# Peel stress at a die edge: force and moment sum rules

**Conventions.** Layer 1 lies on layer 2. A thin adhesive joins them. The axis $x$ runs inward from the edge of layer 1 at $x=0$, and $z$ points up from the interface at $z=0$. All forces and moments are per unit width.

- $h_i$, $E_i$: thickness and Young's modulus along $x$ of layer $i$. Stress across the width is zero (strip model).
- $D_i=E_ih_i^3/12$: bending stiffness.
- $N_i$: axial force, tension positive.
- $Q_i=\int\sigma_{xz}\,dz$: transverse shear force.
- $M_i=-\int(z-z_i)\sigma_{xx}\,dz$, with $z_i$ the mid-plane. With upward deflection $w_i$ and curvature $\kappa_i=w_i''$, the bending law is $M_i=D_i\kappa_i$.
- $\tau=\sigma_{xz}$ and $p=\sigma_{zz}$ at the interface. Peel stress $p$ is positive in tension.

**Premises.** The layers are linear elastic beams at uniform temperature. No external load acts. The adhesive passes the same $\tau$ and $p$ to both layers, and its thickness is neglected in lever arms. The pair is long: between its two edge zones lies an interior where $\tau=p=0$, the layers have equal strain at the interface, and $\kappa_1=\kappa_2=\kappa$.

## Problem 1. Balances of each layer

Derive the equations for $N_i$, $Q_i$, $M_i$ and state their edge values.

**Solution.** Local equilibrium reads

$$\partial_x\sigma_{xx}+\partial_z\sigma_{xz}=0,\qquad \partial_x\sigma_{xz}+\partial_z\sigma_{zz}=0 .$$

The top face of layer 1 is free. Integration over $0<z<h_1$ gives

$$N_1'=\tau,\qquad Q_1'=p .$$

For the moment, insert the first equation and integrate by parts:

$$M_1'=\int_0^{h_1}(z-z_1)\,\partial_z\sigma_{xz}\,dz=\big[(z-z_1)\sigma_{xz}\big]_0^{h_1}-Q_1=\tfrac12h_1\tau-Q_1 .$$

Layer 2 has its free face at $z=-h_2$ and its loaded face at $z=0$. The same steps give

$$N_2'=-\tau,\qquad Q_2'=-p,\qquad M_2'=\tfrac12h_2\tau-Q_2 .$$

At $x=0$ the end face of layer 1 is free, so $N_1=Q_1=M_1=0$. If layer 2 ends there too, its resultants vanish likewise. If it extends beyond the edge, the overhang is a free body without load. Its balance again requires $N_2=Q_2=M_2=0$ at $x=0$.

The sums $N_1+N_2$ and $Q_1+Q_2$ have zero derivative and start from zero. Hence $N_2=-N_1$ and $Q_2=-Q_1$ for all $x$. Adding the moment equations and integrating from the edge gives

$$M_1+M_2=\tfrac12(h_1+h_2)\,N_1 .$$

## Problem 2. Interior force and curvature

The layers have expansion coefficients $\alpha_i$. The temperature changes by $\Delta T$ from the stress-free state. Find the interior force $P=N_1$ and the curvature $\kappa$.

**Solution.** In the interior $\tau=0$, so $N_1=P$ is constant. Equal curvature turns the last result of Problem 1 into $(D_1+D_2)\kappa=\tfrac12(h_1+h_2)P$, so

$$\kappa=\frac{(h_1+h_2)P}{2(D_1+D_2)} .$$

The strain in layer $i$ is $\alpha_i\Delta T+N_i/(E_ih_i)-(z-z_i)\kappa$. Equality at $z=0$ requires

$$\alpha_1\Delta T+\frac{P}{E_1h_1}+\frac{h_1\kappa}{2}=\alpha_2\Delta T-\frac{P}{E_2h_2}-\frac{h_2\kappa}{2}.$$

With $\Delta=(\alpha_2-\alpha_1)\Delta T$ and $a=1/(E_1h_1)+1/(E_2h_2)$,

$$P=\frac{\Delta}{a+\dfrac{(h_1+h_2)^2}{4(D_1+D_2)}} .$$

On cooling with $\alpha_2>\alpha_1$, $P$ is negative. Layer 1 is compressed, and $\kappa<0$ turns its edges down. The magnitude is $N=|P|$.

## Problem 3. The force sum rule

Show that the peel stress in an edge zone has zero resultant.

**Solution.** Choose a point $X$ in the interior. There $\kappa$ is constant, so $M_1=D_1\kappa$ is constant and $M_1'=0$. Since also $\tau=0$, the moment balance gives $Q_1(X)=0$. Integrating $Q_1'=p$ from the free edge yields

$$\int_0^X p\,dx=Q_1(X)-Q_1(0)=0 .$$

Unless $p$ vanishes throughout, an edge zone therefore contains both tension and compression.

The first moment is also independent of its reference point. For any $x_0$,

$$\int_0^X(x-x_0)\,p\,dx=\int_0^X x\,p\,dx-x_0\int_0^X p\,dx=\int_0^X x\,p\,dx .$$

The peel stress acts on each layer as a pure couple.

## Problem 4. The moment sum rule

Find $m=\int_0^X x\,p\,dx$.

**Solution.** Integrate by parts with $p=Q_1'$ and $Q_1(X)=0$:

$$m=\big[xQ_1\big]_0^X-\int_0^XQ_1\,dx=-\int_0^XQ_1\,dx .$$

Integrate the moment balance of layer 1 from the edge. The shear stress contributes $\int_0^X\tau\,dx=P$, so

$$M_1(X)=\tfrac12h_1P+m .$$

The interior moment is $M_1(X)=D_1\kappa$. With $\kappa$ from Problem 2,

$$m=\frac{D_1(h_1+h_2)P}{2(D_1+D_2)}-\frac{h_1P}{2}=\frac{(h_2D_1-h_1D_2)\,P}{2(D_1+D_2)} .$$

In magnitude,

$$\boxed{\;\int_0^Xp\,dx=0,\qquad |m|=N\,\frac{|h_1D_2-h_2D_1|}{2(D_1+D_2)}\;}$$

Layer 2 gives the same $m$. Its balance is $M_2(X)=\tfrac12h_2P-m$, and $M_2(X)=D_2\kappa$ leads to

$$m=\frac{h_2P}{2}-\frac{D_2(h_1+h_2)P}{2(D_1+D_2)}=\frac{(h_2D_1-h_1D_2)P}{2(D_1+D_2)} .$$

No adhesive law entered. At the opposite edge, with $x$ again measured inward, the same derivation gives the same $m$.

## Problem 5. Elastic adhesive: where the stiffness drops out

Let the adhesive obey $\tau=k_s(u_1-u_2)$ and $p=k_p(w_1-w_2)$, where $u_i$ are the axial displacements of the two bonded faces and $k_s,k_p>0$. Reduce the edge problem to two functions and recover $m$.

**Solution.** Define $J(x)=\int_0^xQ_1\,dx'$. Then $p=J''$, and Problem 1 gives

$$M_1=\tfrac12h_1N_1-J,\qquad M_2=\tfrac12h_2N_1+J .$$

Differentiate the shear law once and the peel law twice. Insert the face strains and $\kappa_i=M_i/D_i$:

$$N_1''=k_s\,(bN_1-cJ-\Delta),\qquad J''''=k_p\,(cN_1-dJ),$$

with

$$b=a+\frac{h_1^2}{4D_1}+\frac{h_2^2}{4D_2},\qquad c=\frac{h_1}{2D_1}-\frac{h_2}{2D_2},\qquad d=\frac1{D_1}+\frac1{D_2}.$$

The edge conditions are $N_1(0)=J(0)=J'(0)=0$. Far inside, the derivatives vanish. The second equation then gives

$$J_\infty=\frac cd\,P=\frac{(h_1D_2-h_2D_1)P}{2(D_1+D_2)}=-m .$$

The factor $k_p$ has cancelled. The first equation gives $P=\Delta/(b-c^2/d)$, and

$$b-\frac{c^2}{d}=a+\frac{(h_1+h_2)^2}{4(D_1+D_2)} .$$

This is the force of Problem 2. It contains neither $k_s$ nor $k_p$.

**Balanced pair.** If $c=0$, then $J''''=-k_pd\,J$. Its decaying solutions have two free constants, and $J(0)=J'(0)=0$ sets both to zero. Hence $p=0$ at every $x$. The condition $h_1D_2=h_2D_1$ reads

$$E_1h_1^2=E_2h_2^2 .$$

## Problem 6. Decay and the stress at the edge

For $c\neq0$, show that the adhesive stresses decay inward, and find $p(0)$.

**Solution.** Scale with

$$\ell^2=\frac1{k_sb},\qquad \xi=\frac x\ell,\qquad \chi=\frac{c^2}{bd},\qquad g=k_pd\,\ell^4 .$$

Set $N_1=P(1+n)$ and $J=J_\infty(1+j)$. With primes now denoting $d/d\xi$,

$$n''=n-\chi j,\qquad j''''=g(n-j),$$

$$n(0)=-1,\qquad j(0)=-1,\qquad j'(0)=0 .$$

A mode $e^{-r\xi}$ with $y=r^2$ requires

$$y^3-y^2+gy-g(1-\chi)=0 .$$

The last identity of Problem 5 gives $b-c^2/d>0$, hence $0<\chi<1$. For real $y\le0$ the left side is negative, so no root lies there. Each of the three roots $y$ therefore has one square root $r$ with positive real part. These three $r$ give the decaying modes, and the interior of the premises exists.

Let $e_1,e_2,e_3$ be the sum, the sum of pair products, and the product of these $r$. Complex $r$ come in conjugate pairs, so all three quantities are real and positive. The coefficients of the cubic give

$$e_3=\sqrt{g(1-\chi)},\qquad e_1^2-2e_2=1,\qquad e_2^2-2e_1e_3=g .$$

Eliminating $e_2$ leaves one equation for $e_1$:

$$\tfrac14(e_1^2-1)^2-2e_1e_3=g,\qquad e_1>1 .$$

The difference of its two sides is negative at $e_1=1$, convex for $e_1>1$ and grows without bound, so the root is unique.

Decaying solutions satisfy $j'''+e_1j''+e_2j'+e_3j=0$. Put $s=j''(0)$. The edge values give $j'''(0)=e_3-e_1s$. Since $n(0)=j(0)$, also $j''''(0)=0$. Differentiating the third-order equation once and setting $\xi=0$ gives

$$0=-e_1(e_3-e_1s)-e_2s .$$

With $e_1^2-e_2=\tfrac12(1+e_1^2)$,

$$s=\frac{2e_1e_3}{1+e_1^2},\qquad p(0)=\frac{J_\infty}{\ell^2}\,s=-\frac{m}{\ell^2}\,\frac{2e_1e_3}{1+e_1^2} .$$

The edge stress depends on $k_p$ through $g$, while $m$ does not. Since $s>0$, $p(0)$ has the sign opposite to $m$:

- $m>0$: the edge is pressed shut.
- $m<0$: the edge is pulled open.

## Problem 7. Silicon interposer on a build-up laminate

A silicon interposer strip of length 20 mm and thickness 0.2 mm is bonded to a laminate of thickness 1 mm. The strip runs along [110]. It is stress-free at 423 K and cooled to 293 K. Find the interior force and the peel moment. Then find the edge stress for two adhesives, and repeat for an interposer of thickness 0.6 mm.

**Data.** Compiled values for silicon are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa, $C_{44}=$ 79.51 GPa (Oses 2018) and $\alpha_1=$ 2.6 ppm/K at 293 K (Kaye and Laby Online). They are taken as constant over the cooling interval.

The laminate is modelled as a homogeneous layer with assumed $E_2=$ 25 GPa and assumed $\alpha_2=$ 15 ppm/K. The adhesive has assumed thickness $t=$ 20 µm and assumed shear modulus $G=$ 2 GPa. Its through-thickness modulus $K$ is assumed as 4 GPa or 16 GPa. Then $k_s=G/t$ and $k_p=K/t$. The results are those of this model.

**Solution.**

*Modulus of silicon.* A uniaxial stress $\sigma$ along [110] has cubic-axis components $\sigma_{11}=\sigma_{22}=\sigma_{12}=\sigma/2$. Hooke's law gives the strain along [110] as $\sigma/E_1$, with

$$\frac1{E_1}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}} .$$

Hence $E_1=$ 169 GPa.

*Bending stiffnesses.* For the 0.2 mm interposer, $D_1=$ 0.113 N m. For the laminate, $D_2=$ 2.08 N m.

*Interior.* The mismatch strain is $\Delta=$ −0.001612. Problem 2 gives $P=$ −6900 N/m and $\kappa=$ −1.89 m$^{-1}$. The interposer is compressed and its edges turn down.

*Peel moment.* The sum rule of Problem 4 gives a lever arm

$$\frac{|m|}{N}=\frac{|h_1D_2-h_2D_1|}{2(D_1+D_2)}$$

of 69.2 µm, and $m=$ 0.478 N (newton metre per metre of width).

*Edge stress.* Problem 6 supplies $p(0)$. The thicker interposer is treated with the same formulas:

| $h_1$ (mm) | $K$ (GPa) | $P$ (N/m) | $m$ (N) | $p(0)$ (MPa) |
|---|---|---|---|---|
| 0.2 | 4 | −6900 | 0.478 | −12.3 |
| 0.2 | 16 | −6900 | 0.478 | −20.3 |
| 0.6 | 4 | −9220 | −1.61 | 14.9 |

The first two rows share $P$ and $m$, although the stiffer adhesive raises the edge stress by a factor 1.65. The thin interposer is pressed onto the laminate at its edge. Its zero peel resultant then requires tension further in. The thick interposer is pulled open at its edge.

Where does the pressure at the edge of the thin interposer give way to tension, and how does the adhesive change this? The plot shows $p(x)$ for $h_1=$ 0.2 mm and $h_2=$ 1 mm after cooling from 423 K to 293 K, with $K=$ 4 GPa and $K=$ 16 GPa at the same $k_s$. The stiffer adhesive moves the sign change towards the edge and raises both the edge pressure and the tensile peak, while each curve keeps zero resultant and the same moment $m$.

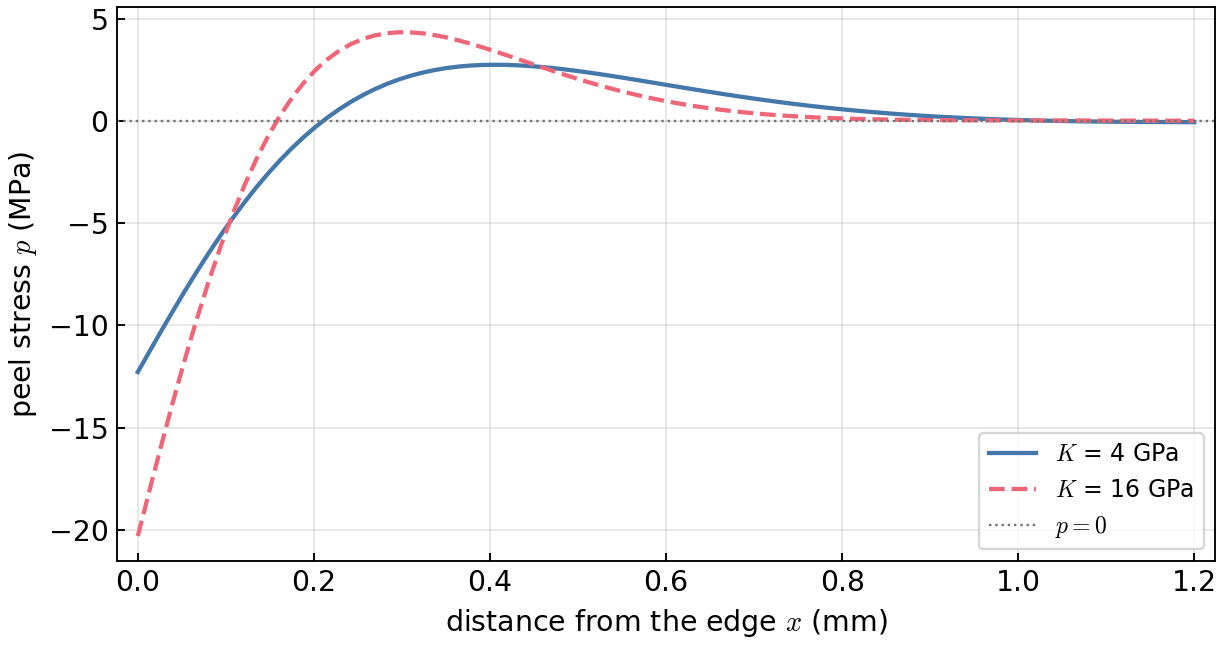

*Balanced thickness.* The peel stress vanishes throughout when

$$h_1=h_2\sqrt{E_2/E_1},$$

which is 0.385 mm for this laminate. It lies between the two interposer thicknesses of the table, so $m$ changes sign between them.

*Length check.* At the middle of the strip the slowest edge mode has fallen by a factor of at most 1.4 × 10⁻¹¹ in the three cases. This is the sense in which the pair is long.